# High-temperature resistivity of a bulk metal from the transport electron–phonon coupling

The phonon-limited resistivity of a bulk metal can be written as a scattering rate $1/\tau$ divided by a Drude weight $\varepsilon_0\Omega_p^2$, where $\Omega_p$ is the Drude plasma frequency of the Fermi surface. When the thermal energy $k_BT$ is large compared with the phonon energies, the lattice enters the rate through one dimensionless number, the transport coupling $\lambda_{\rm tr}$:

$$
\frac1\tau=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar},\qquad
\rho=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar\,\varepsilon_0\Omega_p^2}. \tag{1}
$$

We derive Eq. (1) from the Boltzmann equation, bound the error made by using it at a finite temperature, and evaluate it for a model of copper.

## 1. Premises and conventions

Units are SI, the electron charge is $-e$ with $e>0$, and $\omega$ and $\Omega_p$ are angular frequencies.

1. **Electrons.** The metal is a nonmagnetic cubic crystal of volume $V$. Its electrons occupy Bloch states labelled $k$, a label that includes the wave vector $\mathbf k$ and the band. A state has energy $\varepsilon_k$ and velocity $\mathbf v_k=\hbar^{-1}\nabla_{\mathbf k}\varepsilon_k$. Sums over $k$ do not include spin, which supplies an explicit factor 2. In equilibrium the occupation is $f^0_k=f^0(\varepsilon_k)$, with $f^0(\varepsilon)=1/[e^{(\varepsilon-\mu)/k_BT}+1]$ and chemical potential $\mu$.

2. **Phonons.** The lattice vibrations are harmonic, with wave vector $\mathbf q$, branch $\nu$ and frequency $\omega_{q\nu}$. They stay in equilibrium while current flows, with occupation $n(\omega)=1/(e^{\hbar\omega/k_BT}-1)$.

3. **Scattering.** An electron changes state by absorbing or emitting one phonon, at the rate given by Fermi's golden rule, and keeps its spin. The matrix element $g^\nu_{kk'}$ has the dimension of energy and obeys $|g^\nu_{kk'}|=|g^\nu_{k'k}|$. The phonon wave vector is $\mathbf k'-\mathbf k$ reduced to the first Brillouin zone, so umklapp processes are included. There are no impurities, grain boundaries or surfaces. Bands, phonon frequencies and matrix elements do not depend on temperature.

4. **Transport.** The occupations $f_k$ obey the semiclassical Boltzmann equation in a weak, uniform field $E$ along $x$, and we work to first order in $E$. By cubic symmetry the current density $j$ is parallel to the field and the resistivity is a scalar.

5. **Degeneracy.** Sums over a surface of constant energy, such as the density of states or averages of velocities and matrix elements, are taken as independent of energy over the range around $\mu$ set by $k_BT$ and the phonon energies. They are evaluated at $\mu$, and energy integrals are extended to $\pm\infty$.

6. **Shape of the distribution.** The current-carrying distribution is approximated by a Fermi distribution displaced rigidly in $\mathbf k$ space. Section 4 shows that this choice gives an upper bound on the resistivity that follows from premises 1–5, and Section 7 gives a case in which the bound is reached.

## 2. The Drude plasma frequency

Define the density of states at the Fermi level, per spin and per volume, and the Fermi-surface average of the squared velocity:

$$
N_F=\frac1V\sum_k\delta(\varepsilon_k-\mu),\qquad
\langle v_x^2\rangle=\frac{1}{VN_F}\sum_k v_{kx}^2\,\delta(\varepsilon_k-\mu).
$$

Differentiating the Fermi function gives $-\partial f^0/\partial\varepsilon=f^0(1-f^0)/k_BT$. This peak at $\mu$ has unit area, so premise 5 gives

$$
\sum_k v_{kx}^2\,\frac{f^0_k(1-f^0_k)}{k_BT}=VN_F\langle v_x^2\rangle. \tag{2}
$$

Switch off the collisions and apply the field for a short time $t$. Every wave vector moves by $-eEt/\hbar$ along $x$, and the occupations change by

$$
f_k-f^0_k=-eEt\,v_{kx}\,\frac{f^0_k(1-f^0_k)}{k_BT}. \tag{3}
$$

The current density is $j=-(2e/V)\sum_k v_{kx}(f_k-f^0_k)$. By Eqs. (2) and (3) it grows as $j=\varepsilon_0\Omega_p^2Et$, where

$$
\varepsilon_0\Omega_p^2\equiv 2e^2N_F\langle v_x^2\rangle. \tag{4}
$$

Equation (4) defines $\Omega_p$ from the Fermi surface, with no screening by interband transitions included. For a parabolic band with mass $m$, electron density $n_e$ and Fermi energy $E_F$, we have $N_F=3n_e/4E_F$ and $\langle v_x^2\rangle=2E_F/3m$. Equation (4) then reduces to $\Omega_p^2=n_ee^2/\varepsilon_0m$.

## 3. The linearised Boltzmann equation

By premises 2 and 3, the rate from an occupied state $k$ to an empty state $k'$ is

$$
W_{kk'}=\frac{2\pi}{\hbar}\sum_\nu|g^\nu_{kk'}|^2\Big[n\,\delta(\varepsilon_{k'}-\varepsilon_k-\hbar\omega_{q\nu})+(n+1)\,\delta(\varepsilon_{k'}-\varepsilon_k+\hbar\omega_{q\nu})\Big], \tag{5}
$$

with $n=n(\omega_{q\nu})$. The first term is absorption and the second is emission. Including the Pauli principle, collisions change the occupation at the rate

$$
\left(\frac{\partial f_k}{\partial t}\right)_{\rm coll}=-\sum_{k'}\Big[W_{kk'}f_k(1-f_{k'})-W_{k'k}f_{k'}(1-f_k)\Big].
$$

Call the equilibrium flow from $k$ to $k'$

$$
P_{kk'}=W_{kk'}f^0_k(1-f^0_{k'}).
$$

Since $f^0/(1-f^0)=e^{-(\varepsilon-\mu)/k_BT}$ and $(n+1)/n=e^{\hbar\omega/k_BT}$,

$$
n\,f^0(\varepsilon)\,[1-f^0(\varepsilon+\hbar\omega)]=(n+1)\,f^0(\varepsilon+\hbar\omega)\,[1-f^0(\varepsilon)]. \tag{6}
$$

Each absorption flow is thus balanced by the reverse emission flow, and $P_{kk'}=P_{k'k}$.

Write the departure from equilibrium in terms of a small dimensionless function $\phi_k$:

$$
f_k=f^0_k+f^0_k(1-f^0_k)\,\phi_k.
$$

To first order in $\phi$, the forward flow is $P_{kk'}[1+(1-f^0_k)\phi_k-f^0_{k'}\phi_{k'}]$. The backward flow is the same expression with $k$ and $k'$ exchanged. In their difference the Fermi functions inside the brackets cancel, leaving $P_{kk'}(\phi_k-\phi_{k'})$. The collision term is therefore $-(L\phi)_k$, where

$$
(L\phi)_k=\sum_{k'}P_{kk'}(\phi_k-\phi_{k'}).
$$

According to Eq. (3), the field changes the occupation at the rate $EX_k$, with

$$
X_k=-e\,v_{kx}\,\frac{f^0_k(1-f^0_k)}{k_BT}.
$$

In the steady state the two rates add to zero. With the notation $(a,b)=\sum_k a_kb_k$, the Boltzmann equation and the current density become

$$
L\phi=EX,\qquad j=\frac{2k_BT}{V}\,(X,\phi). \tag{7}
$$

## 4. From the collision operator to a relaxation time

The symmetry of $P_{kk'}$ lets us exchange $k$ and $k'$ in a double sum and average the two forms. For any two real functions $a$ and $b$,

$$
(a,Lb)=\frac12\sum_{kk'}P_{kk'}(a_k-a_{k'})(b_k-b_{k'}). \tag{8}
$$

This form is symmetric, and $(a,La)\ge0$ because $P_{kk'}\ge0$. It therefore obeys the Cauchy–Schwarz inequality. For the solution $\phi$ of Eq. (7) and any trial function $u$,

$$
(u,L\phi)^2\le(u,Lu)\,(\phi,L\phi).
$$

Substituting $L\phi=EX$ gives $E^2(X,u)^2\le(u,Lu)\,E\,(X,\phi)$. The resistivity of the full Boltzmann solution is $\rho_B=E/j=VE/[2k_BT(X,\phi)]$. For $(X,u)\ne0$ the inequality can thus be rearranged to

$$
\rho_B\le\frac{V}{2k_BT}\,\frac{(u,Lu)}{(X,u)^2}, \tag{9}
$$

with equality when $u$ is proportional to $\phi$.

Equation (3) shows that a rigidly displaced Fermi distribution has $\phi_k\propto v_{kx}$. Premise 6 therefore means choosing $u_k=v_{kx}$, and from here on $\rho$ denotes the right side of Eq. (9) for this choice. Equation (2) gives $(X,u)=-eVN_F\langle v_x^2\rangle$, so

$$
\rho=\frac{1}{2e^2N_F\langle v_x^2\rangle}\cdot\frac{(v_x,Lv_x)}{k_BT\,VN_F\langle v_x^2\rangle}.
$$

The first factor is $1/\varepsilon_0\Omega_p^2$ by Eq. (4). The second has the dimension of a rate and defines the transport relaxation time. Using Eq. (8),

$$
\rho=\frac{1}{\varepsilon_0\Omega_p^2\,\tau},\qquad
\frac1\tau=\frac{\sum_{kk'}P_{kk'}(v_{kx}-v_{k'x})^2}{2k_BT\,VN_F\langle v_x^2\rangle}. \tag{10}
$$

Each transition counts in proportion to the square of the change it makes in the velocity along the field. A collision that leaves this velocity unchanged adds nothing to $\rho$.

## 5. The rate at any temperature

### Collecting the phonons into a spectrum

The weight $(v_{kx}-v_{k'x})^2$ is symmetric in $k$ and $k'$. By Eq. (6), emission then contributes as much to the sum in Eq. (10) as absorption does, so we keep the absorption term of Eq. (5) and double it:

$$
\sum_{kk'}P_{kk'}(v_{kx}-v_{k'x})^2=\frac{4\pi}{\hbar}\sum_{kk'\nu}|g^\nu_{kk'}|^2(v_{kx}-v_{k'x})^2\,n\,f^0_k(1-f^0_{k'})\,\delta(\varepsilon_{k'}-\varepsilon_k-\hbar\omega_{q\nu}).
$$

To separate the thermal factors from the properties of the crystal, insert three integrals that each equal one: $\int d\varepsilon\,\delta(\varepsilon_k-\varepsilon)$, $\int d\varepsilon'\,\delta(\varepsilon_{k'}-\varepsilon')$ and $\int d\omega\,\delta(\omega-\omega_{q\nu})$. The thermal factors become functions of $\varepsilon$, $\varepsilon'$ and $\omega$ and move outside the sum over states. By premise 5, the remaining sum is evaluated at $\varepsilon=\varepsilon'=\mu$. It defines the dimensionless transport spectral function

$$
\alpha_{\rm tr}^2F(\omega)=\frac{1}{\hbar VN_F}\sum_{kk'\nu}|g^\nu_{kk'}|^2\,\frac{(v_{kx}-v_{k'x})^2}{2\langle v_x^2\rangle}\,\delta(\varepsilon_k-\mu)\,\delta(\varepsilon_{k'}-\mu)\,\delta(\omega-\omega_{q\nu}). \tag{11}
$$

The symbol $\alpha_{\rm tr}^2F$ denotes a single function, which is non-negative because every term in the sum is. The sum over states equals $2\hbar VN_F\langle v_x^2\rangle\,\alpha_{\rm tr}^2F(\omega)$, and the energy-conserving delta function sets $\varepsilon'=\varepsilon+\hbar\omega$. Equation (10) becomes

$$
\frac1\tau=\frac{4\pi}{k_BT}\int_0^\infty d\omega\;\alpha_{\rm tr}^2F(\omega)\,n(\omega)\int_{-\infty}^{\infty}d\varepsilon\;f^0(\varepsilon)\,[1-f^0(\varepsilon+\hbar\omega)]. \tag{12}
$$

### The integral over electron energy

Putting both sides over a common denominator verifies the identity

$$
f^0(\varepsilon)\,[1-f^0(\varepsilon+\hbar\omega)]=(n+1)\,[f^0(\varepsilon)-f^0(\varepsilon+\hbar\omega)].
$$

The integral of the last bracket over $\varepsilon$ vanishes at $\hbar\omega=0$. Its derivative with respect to $\hbar\omega$ is the area under $-\partial f^0/\partial\varepsilon$, which is one. That integral therefore equals $\hbar\omega$, and the inner integral of Eq. (12) is $\hbar\omega\,(n+1)$.

Now set $x=\hbar\omega/2k_BT$, a dimensionless phonon energy. Then $n(n+1)=1/(4\sinh^2x)$, and

$$
\frac{\hbar\omega}{k_BT}\,n(n+1)=\frac{k_BT}{\hbar\omega}\,K(x),\qquad K(x)=\left(\frac{x}{\sinh x}\right)^2.
$$

The rate at any temperature allowed by the premises is

$$
\frac1\tau=\frac{4\pi k_BT}{\hbar}\int_0^\infty\frac{d\omega}{\omega}\,\alpha_{\rm tr}^2F(\omega)\,K\!\left(\frac{\hbar\omega}{2k_BT}\right). \tag{13}
$$

## 6. The high-temperature limit and its error

Define the transport electron–phonon coupling by

$$
\lambda_{\rm tr}=2\int_0^\infty\frac{d\omega}{\omega}\,\alpha_{\rm tr}^2F(\omega). \tag{14}
$$

The function $p(\omega)=2\alpha_{\rm tr}^2F(\omega)/(\lambda_{\rm tr}\omega)$ is then non-negative and has unit area. Equations (10) and (13) take the form

$$
\frac1\tau=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar}\,S(T),\qquad
\rho=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar\,\varepsilon_0\Omega_p^2}\,S(T), \tag{15}
$$

where the thermal factor $S$ is an average of $K$ over the spectrum:

$$
S(T)=\int_0^\infty d\omega\;p(\omega)\,K\!\left(\frac{\hbar\omega}{2k_BT}\right).
$$

When $k_BT$ is large compared with every phonon energy, $x\to0$ throughout the spectrum. Then $K\to1$ and $S\to1$, and Eq. (15) becomes Eq. (1).

To bound the error at finite $x$, start from $\sinh x\ge x$, which gives $K\le1$. For a lower bound, compare two series:

$$
\frac{\sinh x}{x}=\sum_{i=0}^\infty\frac{x^{2i}}{(2i+1)!},\qquad e^{x^2/6}=\sum_{i=0}^\infty\frac{x^{2i}}{6^i\,i!}.
$$

Both begin with 1. From term $i-1$ to term $i$, the first denominator is multiplied by $2i(2i+1)$ and the second by $6i$, which is no larger for $i\ge1$. Hence $\sinh x/x\le e^{x^2/6}$, and $K\ge e^{-x^2/3}\ge1-x^2/3$. Averaging over $p(\omega)$ gives

$$
1-\frac{\hbar^2\,\overline{\omega^2}}{12\,(k_BT)^2}\le S(T)\le1,\qquad
\overline{\omega^2}=\int_0^\infty d\omega\;p(\omega)\,\omega^2. \tag{16}
$$

If the spectrum ends at a frequency $\omega_m=k_B\Theta/\hbar$, then $\overline{\omega^2}\le\omega_m^2$. Whatever the shape of the spectrum,

$$
1-\frac{1}{12}\left(\frac{\Theta}{T}\right)^2\le S(T)\le1. \tag{17}
$$

Equation (1) thus holds under premises 1–6 in the limit $T\gg\Theta$. For any $T\ge\Theta$, the resistivity of Eq. (15) lies below the linear law by at most one twelfth of the linear value. Since $\rho_B\le\rho$ and $S\le1$, the linear law is also an upper bound on $\rho_B$.

Two consequences follow. First, the slope of the linear law, $2\pi\lambda_{\rm tr}k_B/(\hbar\varepsilon_0\Omega_p^2)$, fixes the ratio $\lambda_{\rm tr}/\Omega_p^2$, so extracting $\lambda_{\rm tr}$ from a slope requires a separate value of $\Omega_p$. Second, define the root-mean-square Fermi velocity $v_F=(3\langle v_x^2\rangle)^{1/2}$ and the transport mean free path $\ell=v_F\tau$. Equation (10) gives

$$
\rho\,\ell=\frac{v_F}{\varepsilon_0\Omega_p^2}. \tag{18}
$$

This product contains neither $\lambda_{\rm tr}$ nor $T$. For a given Fermi surface and velocities, a weaker coupling lowers the resistivity and lengthens the mean free path by the same factor.

## 7. A spherical Fermi surface

Take an isotropic band with a spherical Fermi surface of radius $k_F$, and one phonon branch. Let $|g|^2$ and the phonon frequency be functions of $q=2k_F\sin(\theta/2)$, where $\theta$ is the scattering angle.

The three Cartesian directions are equivalent, so $(v_{kx}-v_{k'x})^2$ in Eq. (11) can be replaced by $|\mathbf v_k-\mathbf v_{k'}|^2/3=2v_F^2(1-\cos\theta)/3$. Dividing by $2\langle v_x^2\rangle=2v_F^2/3$ leaves the weight $1-\cos\theta$. Equations (11) and (14) become

$$
\alpha_{\rm tr}^2F(\omega)=\frac{VN_F}{\hbar}\int_0^\pi\frac{\sin\theta\,d\theta}{2}\,|g|^2(1-\cos\theta)\,\delta(\omega-\omega_q), \tag{19}
$$

$$
\lambda_{\rm tr}=2VN_F\int_0^\pi\frac{\sin\theta\,d\theta}{2}\,\frac{|g|^2}{\hbar\omega_q}\,(1-\cos\theta). \tag{20}
$$

### Direct solution at high temperature

For $\hbar\omega_q/k_BT\to0$, both $n$ and $n+1$ approach $k_BT/\hbar\omega_q$, and the energy transfer vanishes on the scale over which $f^0$ varies. Equation (5) reduces to

$$
W_{kk'}=\frac{2\pi}{\hbar}\,|g|^2\,\frac{2k_BT}{\hbar\omega_q}\,\delta(\varepsilon_{k'}-\varepsilon_k).
$$

The factor $T$ in the resistivity is thus the thermal occupation of the phonons. In the sum over $k'$ at fixed $\theta$, the part of $\mathbf v_{k'}$ perpendicular to $\mathbf v_k$ averages to zero, and the parallel part is $\mathbf v_k\cos\theta$. Using Eq. (20),

$$
(Lv_x)_k=f^0_k(1-f^0_k)\,v_{kx}\sum_{k'}W_{kk'}(1-\cos\theta)=f^0_k(1-f^0_k)\,v_{kx}\,\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar}.
$$

This is proportional to $X_k$, so $\phi_k=-eE\tau v_{kx}/k_BT$, with $\tau$ from Eq. (1), solves Eq. (7). For this model and in this limit Eq. (9) is an equality, and Eq. (1) follows without premise 6.

### A model spectrum

Assume further that $\omega_q\propto q$ and $|g|^2\propto q$, up to the largest wave vector $q=2k_F$, where the frequency is $\omega_m$. In Eq. (19), $1-\cos\theta=q^2/2k_F^2$ and $\tfrac12\sin\theta\,d\theta=q\,dq/2k_F^2$. The integrand carries four powers of $q$, so the spectrum is proportional to $\omega^4$. Equation (14) fixes its normalisation:

$$
\alpha_{\rm tr}^2F(\omega)=2\lambda_{\rm tr}\left(\frac{\omega}{\omega_m}\right)^4,\qquad 0\le\omega\le\omega_m.
$$

Then $p(\omega)=4\omega^3/\omega_m^4$. Substituting $y=\omega/\omega_m$, and then $w=\Theta y/T$, gives the thermal factor in Bloch–Grüneisen form:

$$
S(T)=4\int_0^1y^3\,K\!\left(\frac{\Theta y}{2T}\right)dy=4\left(\frac{T}{\Theta}\right)^4\int_0^{\Theta/T}\frac{w^5e^w}{(e^w-1)^2}\,dw. \tag{21}
$$

For this spectrum $\overline{\omega^2}=\tfrac23\omega_m^2$, and Eq. (16) gives

$$
1-\frac{1}{18}\left(\frac{\Theta}{T}\right)^2\le S(T)\le1. \tag{22}
$$

## 8. Numerical illustration: a model of copper at 400 K

The model has three assumed parameters: a coupling $\lambda_{\rm tr}$ = 0.13, a plasma energy $\hbar\Omega_p$ = 9 eV and a Fermi velocity $v_F$ = 1.1 × 10⁶ m/s. We also assume the $\omega^4$ spectrum of Section 7 and identify its cutoff $\Theta$ with the Debye temperature of copper, 343 K (compiled value, listed by Wikipedia). The results below belong to this model.

**Linear law.** At $T$ = 400 K the thermal energy is $k_BT$ = 34.5 meV. Equation (1) gives $\hbar/\tau=2\pi\lambda_{\rm tr}k_BT$ = 28.2 meV, or $\tau$ = 23.4 fs. The Drude weight is $\varepsilon_0\Omega_p^2$ = 1.66 × 10²¹ (Ω m s)⁻¹. Dividing the rate by this weight gives $\rho$ = 2.58 µΩ cm, and the slope of the linear law is 0.00646 µΩ cm per kelvin.

**Thermal factor.** The ratio $\Theta/T$ = 0.858 is below one. By Eq. (17), any spectrum with this cutoff has $S$ between 0.9387 and 1. For the $\omega^4$ spectrum, Eq. (22) raises the lower limit to 0.9591, and the integral in Eq. (21) gives $S$ = 0.9603.

The thermal factor rises towards the linear-law value $S=1$ as the temperature increases, and it stays above both lower bounds. The figure shows $S(T)$ from Eq. (21) together with the bounds of Eqs. (17) and (22), with the cutoff held at $\Theta$ = 343 K. Above $\Theta$ the bound of Eq. (22) nearly coincides with the full integral, while below $\Theta$ the curves separate and the linear law increasingly overestimates the resistivity.

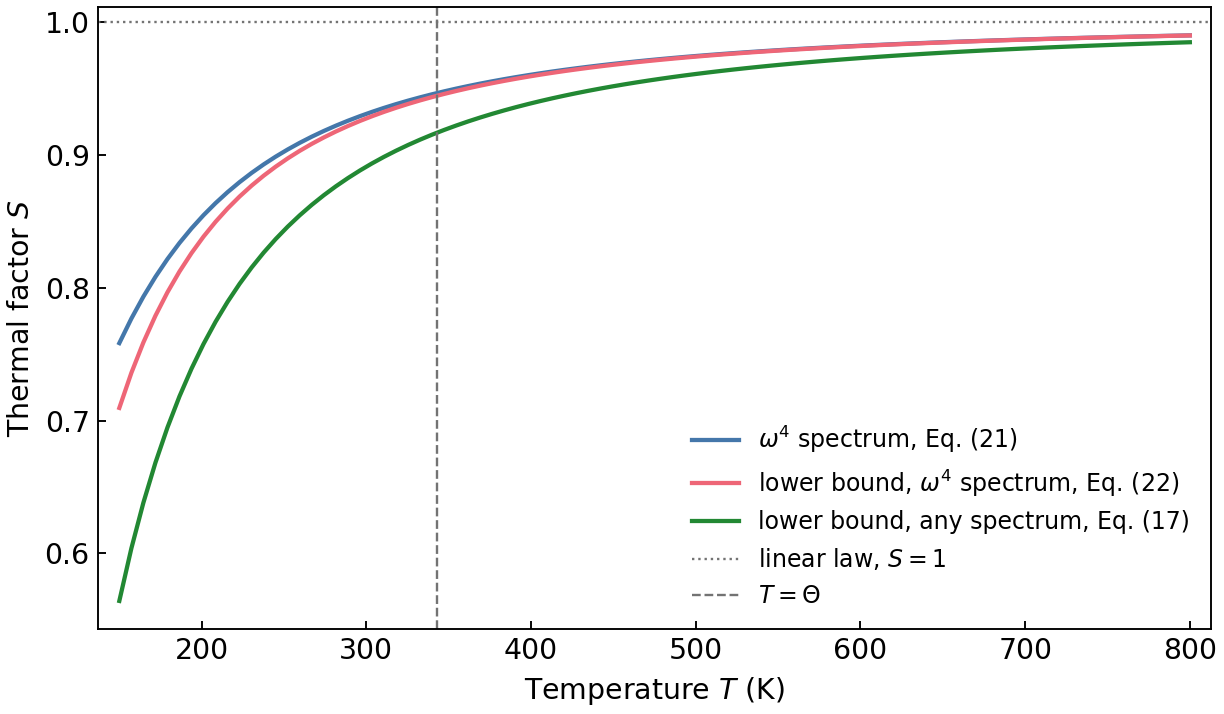

| Quantity | Linear law, Eq. (1) | With thermal factor, Eq. (15) |
|---|---|---|
| Relaxation time $\tau$ (fs) | 23.4 | 24.3 |
| Mean free path $\ell$ (nm) | 25.7 | 26.8 |
| Resistivity $\rho$ (µΩ cm) | 2.58 | 2.48 |

Both columns have the same product $\rho\ell$ = 6.64 × 10⁻¹⁶ Ω m², as Eq. (18) requires. At 400 K the linear law gives 2.58 µΩ cm for the model, which is 4.1 % above the value obtained with the full thermal factor.